QUESTION

A helical edge channel of an InAs/GaSb quantum well forms a closed loop of length L. Right movers carry spin state χ↑ and left movers carry the orthogonal spin state χ↓. Their interaction is

H_int = ∫dx [ g2 ρ_R ρ_L + (g4/2)(ρ_R² + ρ_L²) ].

(a) Write the kinetic energy in terms of bosons.
(b) Write the interaction in the same bosons.
(c) Diagonalise the Hamiltonian and find the velocity u and the parameter K.
(d) Show how K enters the density fluctuations and the particle-number energies.
(e) Specialise to a density-density interaction V.
(f) Evaluate u and K for a gated edge.

PREMISES AND CONVENTIONS

1. Both branches are linear with Fermi velocity vF > 0 and extend over all momenta. The energies are +ħvF k for R and −ħvF k for L, where k is measured from the respective Fermi point.

2. Each Fermi point lies halfway between two allowed momenta of the loop, so k = (2π/L)(n − 1/2) with integer n. The reference state |0⟩ has R filled for k < 0 and L filled for k > 0.

3. Densities are measured from |0⟩. Their Fourier components are
ρ_r(p) = ∫dx e^(−ipx) ρ_r(x) = Σ_k c†_{r,k} c_{r,k+p}, with r = R, L and p = 2πn/L.
For p = 0 the reference value is subtracted, so ρ_r(0) = N_r, the number of added particles. Also ρ_r(p)† = ρ_r(−p).

4. The couplings g2 and g4 are real and independent of p for |p| ≤ p_c. They are zero for larger |p|, so H_int acts on a finite number of modes. Products of densities of the same branch are ordered with the operator that annihilates |0⟩ on the right. This changes H_int by a constant.

5. The dimensionless couplings are y2 = g2/(2πħvF) and y4 = g4/(2πħvF), with 1 + y4 > |y2|.

SOLUTION (a): KINETIC ENERGY

Step 1: density commutators. The fermion anticommutators give, for either branch,

[ρ(p), ρ(−p')] = Σ_k ( c†_k c_{k+p−p'} − c†_{k+p'} c_{k+p} ).

For p ≠ p' a shift of k in the second term cancels the first. For p = p' each occupation number is split into its value in |0⟩ and a normal-ordered part. The normal-ordered parts cancel after the shift. What remains is

Σ_k ( ⟨n_k⟩₀ − ⟨n_{k+p}⟩₀ ).

Take p > 0. On branch R the summand equals 1 for −p < k < 0 and 0 otherwise, and this interval contains pL/2π allowed momenta. On branch L the summand equals −1 in the same interval. Hence

[ρ_R(p), ρ_R(−p')] = +δ_{pp'} pL/2π,
[ρ_L(p), ρ_L(−p')] = −δ_{pp'} pL/2π.

Densities of different branches commute.

Step 2: bosons. For p > 0 define

a_p = √(2π/pL) ρ_R(p),  b_p = √(2π/pL) ρ_L(−p).

Step 1 gives [a_p, a†_p'] = [b_p, b†_p'] = δ_{pp'}, and all other commutators vanish. Both a_p and b_p lower the kinetic energy by ħvF p. They therefore annihilate the state |N_R, N_L⟩, which has the lowest kinetic energy for its particle numbers.

Step 3: energy of |N_R, N_L⟩. Adding N_R > 0 particles to R fills the levels n = 1 … N_R and costs

(2πħvF/L) Σ_n (n − 1/2) = πħvF N_R²/L.

Removing particles costs the same by the symmetry of the levels about k = 0. Branch L gives πħvF N_L²/L.

Step 4: completeness. Consider one branch and measure energy in units of 2πħvF/L. Weight each state by z^N w^E, with 0 < w < 1 and z > 0. Particles and holes have energies n − 1/2 with n ≥ 1, so the sum over fermion states is

Π_{n≥1} (1 + z w^(n−1/2)) (1 + z⁻¹ w^(n−1/2)).

The states made by boson creation operators on the states |N⟩ are mutually orthogonal and have energies N²/2 + Σ n m_n, where m_n is the number of bosons in mode n. Their sum is

Σ_N z^N w^(N²/2) Π_{n≥1} 1/(1 − wⁿ).

Jacobi's triple product identity states that the two expressions are equal. For every N and E the boson states are thus as numerous as the fermion states, and this number is finite. Being linearly independent, they form a complete set.

On this complete set H₀ has the eigenvalues found above, so

H₀ = Σ_{p>0} ħvF p (a†_p a_p + b†_p b_p) + (πħvF/L)(N_R² + N_L²).

SOLUTION (b): INTERACTION

The inverse Fourier series ρ_r(x) = (1/L) Σ_p e^(ipx) ρ_r(p) gives

∫dx ρ_R ρ_L = (1/L) Σ_p ρ_R(p) ρ_L(−p)
= N_R N_L/L + Σ_{p>0} (p/2π)(a_p b_p + a†_p b†_p).

The second line uses ρ_R(p) = √(pL/2π) a_p and ρ_L(−p) = √(pL/2π) b_p for p > 0, together with their adjoints. In the same way, with the ordering of premise 4,

∫dx ρ_R² = N_R²/L + Σ_{p>0} (p/π) a†_p a_p,
∫dx ρ_L² = N_L²/L + Σ_{p>0} (p/π) b†_p b_p.

The interaction sums run over p ≤ p_c. Since p g/2π = ħvF p y, each such p contributes to H = H₀ + H_int the term

H_p = ħvF p [ (1 + y4)(a†a + b†b) + y2 (ab + a†b†) ].

The index p on the operators is suppressed. Modes with p > p_c keep the energy ħvF p. The particle numbers contribute

H_N = (πħvF/L) [ (1 + y4)(N_R² + N_L²) + 2 y2 N_R N_L ].

SOLUTION (c): BOGOLIUBOV TRANSFORMATION

Step 1: new bosons. With real θ, C = cosh θ and S = sinh θ, set

a = C α − S β†,  b = C β − S α†.

The inverse is α = C a + S b† and β = C b + S a†. Then [α, α†] = C² − S² = 1, [β, β†] = 1, and [α, β] = CS[a, a†] + SC[b†, b] = CS − SC = 0. The transformation preserves the boson algebra.

Step 2: substitution. Multiplying out and ordering gives

a†a + b†b = cosh 2θ (α†α + β†β) + 2S² − sinh 2θ (αβ + α†β†),

ab + a†b† = cosh 2θ (αβ + α†β†) − sinh 2θ (α†α + β†β + 1).

Step 3: removal of the pair terms. The coefficient of αβ + α†β† in H_p/(ħvF p) is

y2 cosh 2θ − (1 + y4) sinh 2θ.

It vanishes for

tanh 2θ = y2/(1 + y4).

Premise 5 makes the right-hand side smaller than 1 in magnitude, so a real θ exists. It is the same for every p ≤ p_c.

Step 4: velocity. With D = √((1 + y4)² − y2²), the condition of step 3 gives cosh 2θ = (1 + y4)/D and sinh 2θ = y2/D. The coefficient of α†α + β†β becomes

(1 + y4) cosh 2θ − y2 sinh 2θ = [ (1 + y4)² − y2² ]/D = D.

The constant is

(1 + y4)(cosh 2θ − 1) − y2 sinh 2θ = D − (1 + y4).

Therefore

H_p = ħu p (α†α + β†β) + ħp [ u − vF(1 + y4) ],

u = vF √( (1 + y4)² − y2² ).

Step 5: ground state. Let t = tanh θ. The state

|G⟩ = (1/C) exp(−t a†b†)|0⟩ = (1/C) Σ_{n≥0} (−t)ⁿ |n, n⟩

is normalised, because Σ t^(2n) = 1/(1 − t²) = C². It satisfies a|G⟩ = −t b†|G⟩, hence α|G⟩ = (−Ct + S) b†|G⟩ = 0. Exchanging the two branches gives β|G⟩ = 0. Thus |G⟩ is the ground state of the pair of modes, and α† and β† create quanta of energy ħu p.

Step 6: the parameter K. Define K = e^(−2θ). From e^(4θ) = (1 + tanh 2θ)/(1 − tanh 2θ) follows

K = √( (1 + y4 − y2)/(1 + y4 + y2) ).

Multiplying and dividing the results for u and K gives

uK = vF (1 + y4 − y2),  u/K = vF (1 + y4 + y2).

SOLUTION (d): MEANING OF K

Density fluctuations. For 0 < p ≤ p_c the total density ρ = ρ_R + ρ_L has the component

ρ(p) = √(pL/2π) (a + b†) = √(pL/2π) (C − S)(α + β†) = √(KpL/2π) (α + β†),

because C − S = e^(−θ) = √K. In the ground state ⟨(α + β†)(α† + β)⟩ = 1, so

⟨ρ(p) ρ(−p)⟩/L = K p/2π.

K is the ratio of this structure factor to its value without interaction. A positive g2 gives θ > 0 and K < 1, which means reduced density fluctuations. The difference ρ_R − ρ_L contains C + S = 1/√K instead, so its fluctuations are multiplied by 1/K.

Particle numbers. Let N = N_R + N_L and J = N_R − N_L. Then N_R² + N_L² = (N² + J²)/2 and N_R N_L = (N² − J²)/4. Inserting these in H_N and using the products of step 6 gives

H_N = (πħ/2L) [ (u/K) N² + uK J² ].

N and J are integers of equal parity. The full Hamiltonian for the coupled modes and the particle numbers is therefore fixed, up to a constant, by u and K.

SOLUTION (e): DENSITY-DENSITY INTERACTION

The electron field of the edge is Ψ = e^(ikF x) ψ_R χ↑ + e^(−ikF x) ψ_L χ↓, where ±kF are the Fermi points. Since χ↑†χ↓ = 0, the cross terms in Ψ†Ψ vanish and the density is ρ_R + ρ_L, without a part oscillating at 2kF. The interaction

(1/2) ∫∫dx dx' V(x − x') ρ(x) ρ(x')

has the Fourier form (1/2L) Σ_p V(p) ρ(p) ρ(−p), where V(p) = ∫dx e^(−ipx) V(x) and V(x) is even. Its same-branch terms carry the factor V(p)/2, and the two equal cross terms add up to V(p) ρ_R(p) ρ_L(−p). Comparison with H_int gives g2 = g4 = V(p). With V(p) = V(0) in the range p ≤ p_c, y2 = y4 = V(0)/(2πħvF), and part (c) becomes

uK = vF,

K = [ 1 + V(0)/(πħvF) ]^(−1/2),

u = vF [ 1 + V(0)/(πħvF) ]^(1/2).

Premise 5 now reads V(0) > −πħvF. Different values of p are not mixed by H. If V(p) varies with p, the same algebra therefore holds for each mode with V(p) in place of V(0).

SOLUTION (f): GATED InAs/GaSb EDGE

Model. A metal gate lies parallel to the edge at an assumed distance d = 50 nm. The edge channel has an assumed transverse width w = 10 nm, an assumed Fermi velocity vF = 5 × 10⁴ m/s and an assumed loop length L = 10 µm. The surroundings are modelled as a homogeneous dielectric. Its constant ε is set to the mean of the compiled static values at 300 K, 14.84 for InAs and 15.7 for GaSb (Rakita 2019), which gives ε = 15.27.

Potential. The image charge in the gate lies at a distance 2d from the edge and has the opposite sign. With w as the short-distance cutoff,

V(x) = (e²/4πε₀ε) [ 1/√(x² + w²) − 1/√(x² + 4d²) ].

Integrating from −X to X gives 2 arsinh(X/w) − 2 arsinh(X/2d) for the bracket, which tends to 2 ln(2d/w) as X → ∞. Hence

V(0) = (e²/2πε₀ε) ln(2d/w) = 0.434 eV nm.

Parameters. The ratio in part (e) is V(0)/(πħvF) = 4.20, so

K = 0.439,

u = vF/K = 1.14 × 10⁵ m/s.

Lowest mode. For p₁ = 2π/L the integral ∫dx cos(px)/√(x² + s²) = 2K₀(ps), valid for p, s > 0 with K₀ the modified Bessel function, gives

V(p₁) = (e²/2πε₀ε) [ K₀(p₁w) − K₀(2p₁d) ] = 0.434 eV nm.

The quantum of this mode has the energy

ħp₁vF √(1 + V(p₁)/(πħvF)) = 0.0471 meV,

against ħp₁vF = 0.0207 meV without interaction. Using V(0) in place of V(p₁) would raise the mode energy by 0.066 %.

Final answer for the model edge: K = 0.439 and u = 1.14 × 10⁵ m/s. These values rest on the assumed d, w and vF and on the homogeneous dielectric.

The parameter K, calculated with V(0), is plotted against the gate distance d for three Fermi velocities, with w = 10 nm and ε = 15.27 held fixed. K falls as the gate moves away from the edge, and at every distance it is smaller for a smaller vF. The vertical line marks the assumed distance d = 50 nm of the model edge.

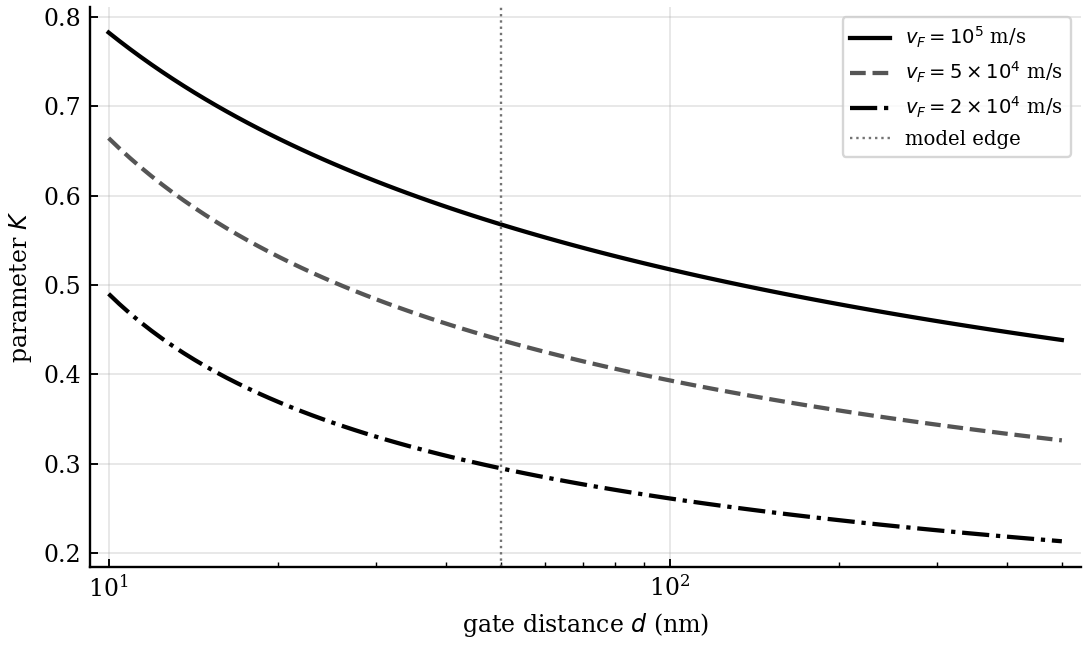

